The authors cannot conclude from panel (b) that the bare derivative gives the correct interband velocity wherever the two curves cross. The panel shows sizes only, and equal sizes may carry opposite signs. The dashed curve itself gives a warning: between the crossings it drops to zero in a sharp V, as the size of a smooth quantity does when it changes sign. The solid curve has no zero there.

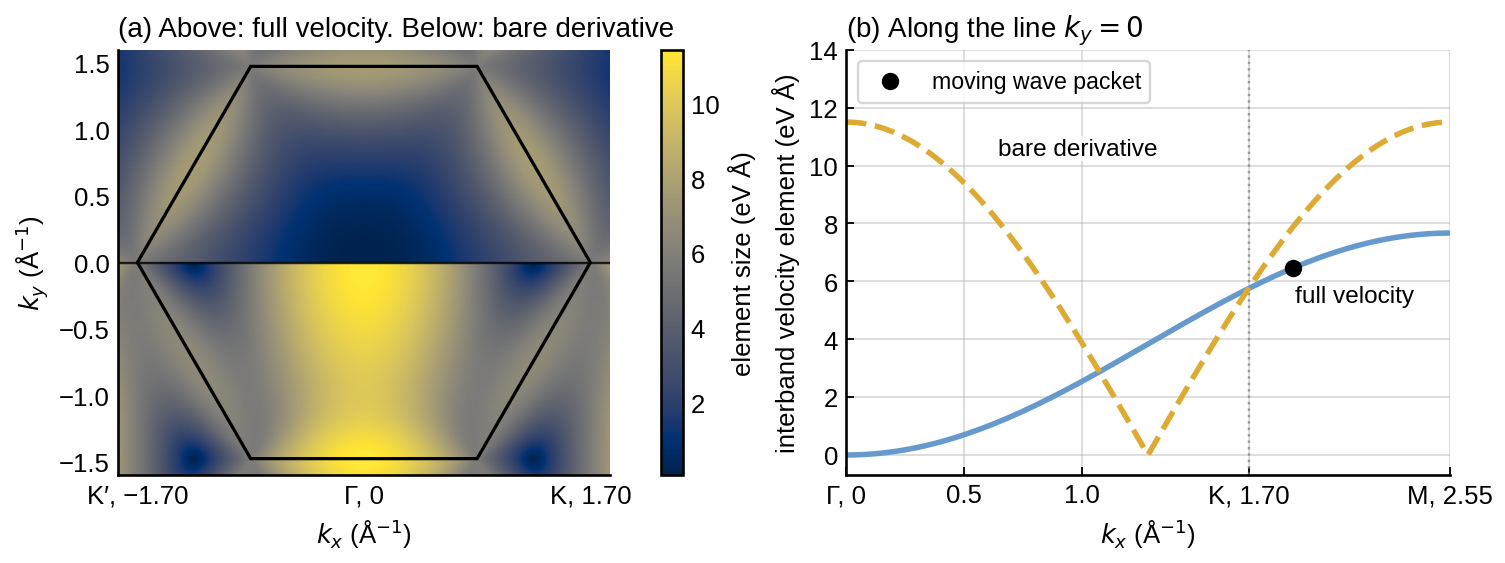

So the two elements can agree in sign at only one of the crossings. To decide which, the authors should plot both with their signs, using the same band states, or give the band gap.

In this nearest-neighbour tight-binding model of graphene, the bare derivative omits the atoms' positions within the cell. On this line, that shifts the element by half the gap times the bond length, 1.42 Å. At K the gap closes, and the agreement is real. At the left crossing, near 1.07 Å⁻¹, the model's gap is 8.1 eV, so the shift is $4.05\times1.42\approx5.75$ eV Å. This is twice the height of the crossing: the elements are opposite. Their squares, and hence the absorption strength at that wavevector, agree, but an equal mixture of the two bands would be predicted to move backwards.